\section*{Density balance by flipping conflict components}

\textbf{Problem.} A layer is split between two masks. (a) Express the area difference between the masks through the flips of the components of the conflict graph. (b) Bound the imbalance left when each flip opposes the running sum. (c) Sharpen the bound and give a condition under which this rule is optimal. (d) Show that minimising the imbalance is NP-hard, and give an algorithm that finds the minimum. (e) Evaluate the results for a layer of $1000$ small random components.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] The layer consists of finitely many non-overlapping features $v$ with areas $a_v>0$, in a field of area $A_{\mathrm f}$. Each feature goes whole onto mask 1 or mask 2.
\item[P2.] Two features conflict if their distance is less than a fixed spacing $g$. The conflict graph has the features as vertices and the conflicts as edges. An assignment is legal if every two conflicting features lie on different masks; there is no further constraint.
\item[P3.] The graph is two-colourable, so a legal assignment exists. Its connected components are $C_1,\dots,C_n$, and an isolated feature counts as a component.
\item[P4.] Every $a_v$ is an integer multiple of a unit area $a_0$.
\end{enumerate}

Let $A_1$ and $A_2$ be the total feature areas on the two masks, and let $\rho_1=A_1/A_{\mathrm f}$ and $\rho_2=A_2/A_{\mathrm f}$ be the densities averaged over the whole field. Define
\begin{equation}
\Delta=A_1-A_2,\qquad \rho_1-\rho_2=\frac{\Delta}{A_{\mathrm f}} .
\end{equation}
The imbalance is $|\Delta|$, and an optimum is a legal assignment that minimises it.

\subsection*{(a) Reduction to one sign per component}

Write $\sigma_v=+1$ for a feature on mask 1 and $\sigma_v=-1$ for a feature on mask 2. By P2, an assignment is legal when $\sigma_u\sigma_v=-1$ on every edge $uv$. By P3 we can fix one legal reference assignment $\tau$. For any legal $\sigma$ and any edge $uv$,
\begin{equation}
(\sigma_u\tau_u)(\sigma_v\tau_v)=(\sigma_u\sigma_v)(\tau_u\tau_v)=(-1)(-1)=1 .
\end{equation}
The sign $\sigma_v\tau_v$ is therefore the same at both ends of an edge. Any two vertices of a component are joined by a path, so this sign has a single value $s_i=\pm1$ throughout $C_i$. The value $s_i=-1$ is a flip: it exchanges the masks within that component.

Conversely, any choice of $s_1,\dots,s_n$ gives a legal assignment $\sigma_v=s_i\tau_v$, because both ends of an edge lie in the same component and $s_i^2=1$. There are thus $2^n$ legal assignments. Grouping the features by component gives
\begin{equation}\label{eq:sum}
\Delta=\sum_v\sigma_va_v=\sum_{i=1}^n s_id_i,\qquad d_i=\sum_{v\in C_i}\tau_va_v .
\end{equation}
Here $d_i$ is the area difference that component $i$ contributes in the reference assignment.

\subsection*{(b) The opposing rule and its bound}

Take the components in any order and number them in that order. Define the running sum by $S_0=0$ and $S_k=S_{k-1}+s_kd_k$, so that $S_n=\Delta$. The opposing rule is
\begin{equation}\label{eq:rule}
s_k=\begin{cases}-1, & S_{k-1}d_k>0,\\ +1, & S_{k-1}d_k\le 0.\end{cases}
\end{equation}
In both cases $s_kS_{k-1}d_k=-|S_{k-1}|\,|d_k|$. Squaring the running sum then gives
\begin{equation}
S_k^2=S_{k-1}^2-2|S_{k-1}|\,|d_k|+d_k^2=\bigl(|S_{k-1}|-|d_k|\bigr)^2 .
\end{equation}
Introduce the scaled imbalance $x_k=|S_k|/a_0$ and the weights $w_k=|d_k|/a_0$. Taking the square root yields
\begin{equation}\label{eq:step}
x_k=|x_{k-1}-w_k|=\max\,(x_{k-1}-w_k,\;w_k-x_{k-1}).
\end{equation}
Since $w_k\ge0$, the first entry of the maximum is at most $x_{k-1}$. Since $x_{k-1}\ge0$, the second is at most $w_k$. Hence
\begin{equation}\label{eq:max}
x_k\le\max\,(x_{k-1},\,w_k).
\end{equation}

We prove $x_k\le\max_{i\le k}w_i$ by induction. It holds for $k=1$, where $x_1=w_1$. If it holds for $k-1$, both entries on the right of \eqref{eq:max} are at most $\max_{i\le k}w_i$, so it holds for $k$. Setting $k=n$ and restoring the unit area gives the result:
\begin{equation}\label{eq:bound}
\boxed{\;|\Delta|\le\max_i|d_i|,\qquad |\rho_1-\rho_2|\le\frac{\max_i|d_i|}{A_{\mathrm f}}\;}
\end{equation}
The proof uses P1 to P3 and holds for every order of the components; it does not use the integrality in P4. Once the $d_i$ are known, the rule takes $n$ sign tests and $n$ additions.

No smaller bound in terms of $\max_i|d_i|$ alone is possible. Take $n$ odd and all $|d_i|=d>0$. Then \eqref{eq:sum} is an odd multiple of $d$ for every choice of signs, so every legal assignment has $|\Delta|\ge d$.

\subsection*{(c) A sharper bound and a condition for optimality}

Keep the first entry in \eqref{eq:step} unchanged and bound the second as before:
\begin{equation}\label{eq:keep}
x_k\le\max\,(x_{k-1}-w_k,\;w_k).
\end{equation}
Define
\begin{equation}\label{eq:B}
B_k=\max_{1\le i\le k}\Bigl(w_i-\sum_{j=i+1}^{k}w_j\Bigr),
\end{equation}
where an empty sum is zero. Separating the term $i=k$ shows that $B_k=\max\,(B_{k-1}-w_k,\,w_k)$. Now $x_1=B_1$, and the right side of \eqref{eq:keep} does not decrease when $x_{k-1}$ is replaced by a larger number. Induction therefore gives $x_n\le B_n$. In this bound each weight is reduced by the sum of all the weights that follow it.

A lower bound follows from P4. Each $s_id_i/a_0$ equals the integer $w_i$ or $-w_i$, and these differ by an even number. With $W=\sum_iw_i$, every legal assignment thus satisfies
\begin{equation}\label{eq:parity}
\Delta/a_0\equiv W \pmod 2 .
\end{equation}
An assignment with $|\Delta|\le a_0$ is consequently optimal. For even $W$ it has $\Delta=0$, and for odd $W$ it has $|\Delta|=a_0$ while zero is excluded.

Suppose now that all weights are at most an integer $M\ge2$, that at least $M-1$ of them equal 1, and that the components are taken in order of decreasing weight. Every weight $w_i\ge2$ is then followed by all the unit weights, so its term in $B_n$ is at most $M-(M-1)=1$. The term of any other weight is at most $w_i\le1$. Hence $x_n\le B_n\le1$, and under these conditions the rule gives an optimum.

Decreasing order by itself does not suffice. The weights $3,3,2,2,2$ give $x_k=3,0,2,0,2$ and end at 2, whereas the signs in $3+3-2-2-2=0$ balance the masks.

\subsection*{(d) Complexity of the optimum}

We use the theorem that \textsc{Partition} is NP-complete. This problem asks whether positive integers $c_1,\dots,c_n$, written in binary, can be divided into two sets of equal sum.

Given such integers, choose a grid length $b$ and put $a_0=b^2$. Draw $n$ parallel rectangles of width $b$ and lengths $c_ib$, side by side, at a pitch that is a fixed integer multiple of $b$ and at least $b+g$. In units of $b$ the corner coordinates are integers whose binary length is polynomial in the length of the input, so the construction takes polynomial time.

No two rectangles conflict. Each is a component of its own, and the reference assignment with all rectangles on mask 1 has $d_i=c_ia_0$. By \eqref{eq:sum},
\begin{equation}
\frac{\Delta}{a_0}=\sum_{i:\,s_i=+1}c_i-\sum_{i:\,s_i=-1}c_i .
\end{equation}
The minimum imbalance is zero if and only if the integers can be divided into two sets of equal sum. An algorithm that finds an optimum therefore decides \textsc{Partition} with polynomial extra work. \emph{Minimising the imbalance is NP-hard for layouts whose coordinates are given in binary.}

To find the minimum, let $R_k$ be the set of values of $S_k/a_0$ reachable with any signs. Component $k$ adds either $w_k$ or $-w_k$, so
\begin{equation}
R_0=\{0\},\qquad R_k=\{r+w_k:\ r\in R_{k-1}\}\cup\{r-w_k:\ r\in R_{k-1}\}.
\end{equation}
The element of $R_n$ of least magnitude gives the minimum, and tracing it back through the sets gives the flips. Each $R_k$ consists of integers between $-W$ and $W$, so at most $n(2W+1)$ table entries are filled, each from two earlier entries. In the reduction above, $W$ can be exponentially large in the length of the input. For small components with $w_i\le M$ at fixed $M$, however, $W\le nM$, and the optimum is found in $O(n^2M)$ operations.

\subsection*{(e) Numerical illustration}

\textbf{Model.} Take $n=1000$ components. Each is assumed to be a pair of parallel lines that conflict with each other and with no other feature. The lines have an assumed width $b=20$ nm and lie in a square field of assumed side $10\,\mu\mathrm m$. Their lengths are $\ell b$ and $\ell'b$, where all the integers $\ell,\ell'$ are independent and uniform over the assumed range from $5$ to $15$. The numbers below belong to this model.

The unit area is $a_0=b^2=400\,\mathrm{nm}^2$. Each length takes $m=11$ values. With the first line of each pair on mask 1, $d_i=(\ell-\ell')a_0$, so the weights are at most $M=m-1=10$. Of the $m^2$ pairs of lengths, $m$ have weight zero and $2(m-w)$ have weight $w\ge1$. The probabilities of the weights are
\begin{equation}
p_0=\frac1m,\qquad p_w=\frac{2(m-w)}{m^2}\quad(1\le w\le M),
\end{equation}
with $p_w=0$ for all other integers. Angle brackets denote averages over the random layers. The sums of the first three powers of the integers give
\begin{equation}
\langle w\rangle=\frac{2}{m^2}\sum_{w=1}^{m-1}w(m-w)=\frac{m^2-1}{3m},\qquad
\langle w^2\rangle=\frac{2}{m^2}\sum_{w=1}^{m-1}w^2(m-w)=\frac{m^2-1}{6}.
\end{equation}

\textbf{Without flips.} The $d_i$ are independent and have zero mean, so their variances add:
\begin{equation}
\sqrt{\langle\Delta^2\rangle}=a_0\sqrt{n\langle w^2\rangle}=5.66 \times 10^{4}\,\mathrm{nm}^2 .
\end{equation}

\textbf{With the rule, in any order.} By \eqref{eq:bound}, every layer of the model ends with
\begin{equation}
|\Delta|\le Ma_0=4000\,\mathrm{nm}^2,\qquad |\rho_1-\rho_2|\le 4.0 \times 10^{-5} .
\end{equation}

\textbf{With the rule, in an order fixed independently of the weights.} Now $w_k$ is independent of $x_{k-1}$. By \eqref{eq:step}, a step leads from $x$ to $y$ when the weight is $x+y$ or $x-y$, and these two cases coincide for $y=0$. The probability $P_k(y)$ that $x_k=y$ therefore obeys
\begin{equation}
P_k(0)=\sum_{x=0}^{M}p_xP_{k-1}(x),\qquad
P_k(y)=\sum_{x=0}^{M}(p_{x+y}+p_{x-y})P_{k-1}(x)\quad(1\le y\le M).
\end{equation}
Starting from $P_0(0)=1$ and applying this recurrence $n$ times gives
\begin{equation}
\langle x_n\rangle=2.75,\qquad \sqrt{\langle\Delta^2\rangle}=a_0\sqrt{\langle x_n^2\rangle}=1400\,\mathrm{nm}^2 .
\end{equation}
The rule lowers the root-mean-square imbalance by a factor of $40.5$. It ends with $|\Delta|\le a_0$ with probability $P_n(0)+P_n(1)=0.352$.

As a check, square \eqref{eq:step} and average:
\begin{equation}
\langle x_k^2\rangle-\langle x_{k-1}^2\rangle=\langle w^2\rangle-2\langle w\rangle\langle x_{k-1}\rangle .
\end{equation}
A distribution that is unchanged by a step makes the left side vanish, so its mean is $\langle w^2\rangle/(2\langle w\rangle)=m/4=2.75$. The iterated mean agrees with this value.

Iterating the recurrence for $P_k$ also shows how quickly the imbalance settles: the figure plots $\sqrt{\langle\Delta^2\rangle}$ against the number of components $n$, with $M=10$, $a_0=400\,\mathrm{nm}^2$ and the order fixed independently of the weights. Without flips it grows as $\sqrt n$ and, beyond $n=5$, exceeds the bound $Ma_0=4000\,\mathrm{nm}^2$ that the rule guarantees for every layer. With the rule it levels off within a few components near $1400\,\mathrm{nm}^2$, the value found for $n=1000$.

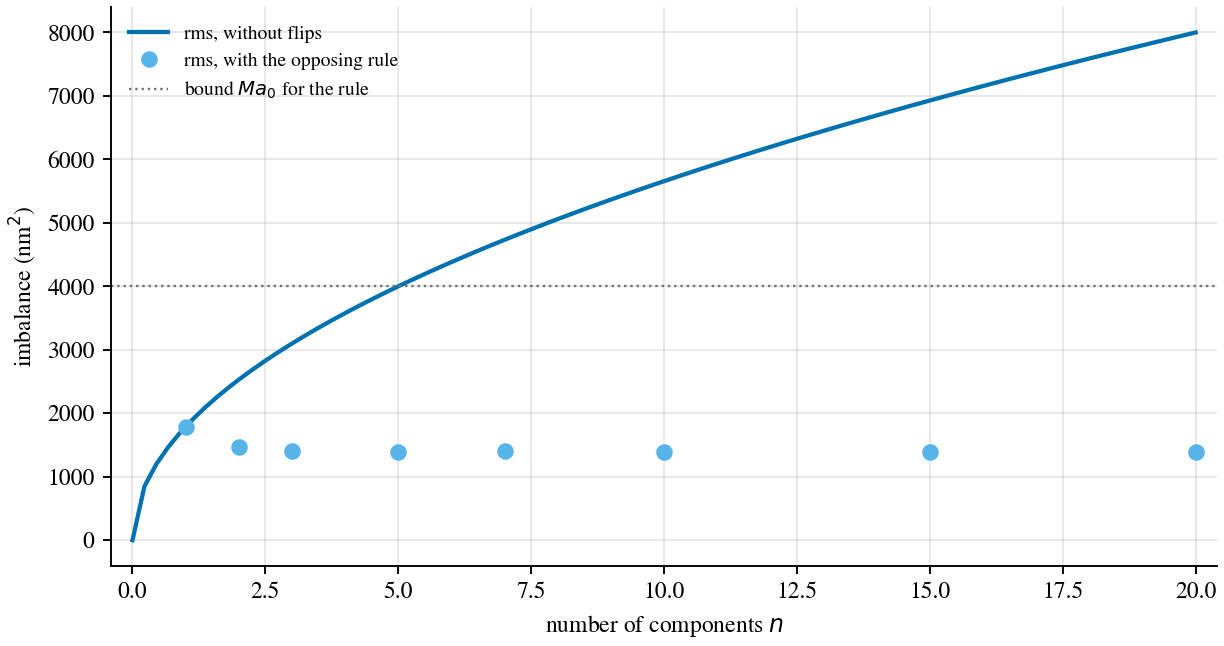

\textbf{With the rule, in decreasing order.} The number of unit weights is binomial, with $p_1=0.165$ and mean $np_1=165$. The condition of part (c) fails if there are at most $M-2$ of them, which has probability
\begin{equation}
Q=\sum_{k=0}^{M-2}\binom{n}{k}p_1^k(1-p_1)^{n-k}=2.0 \times 10^{-65} .
\end{equation}
With probability at least $1-Q$, the rule applied in decreasing order therefore reaches the optimum: $\Delta=0$ for even $W$, and $|\Delta|=a_0=400\,\mathrm{nm}^2$ for odd $W$.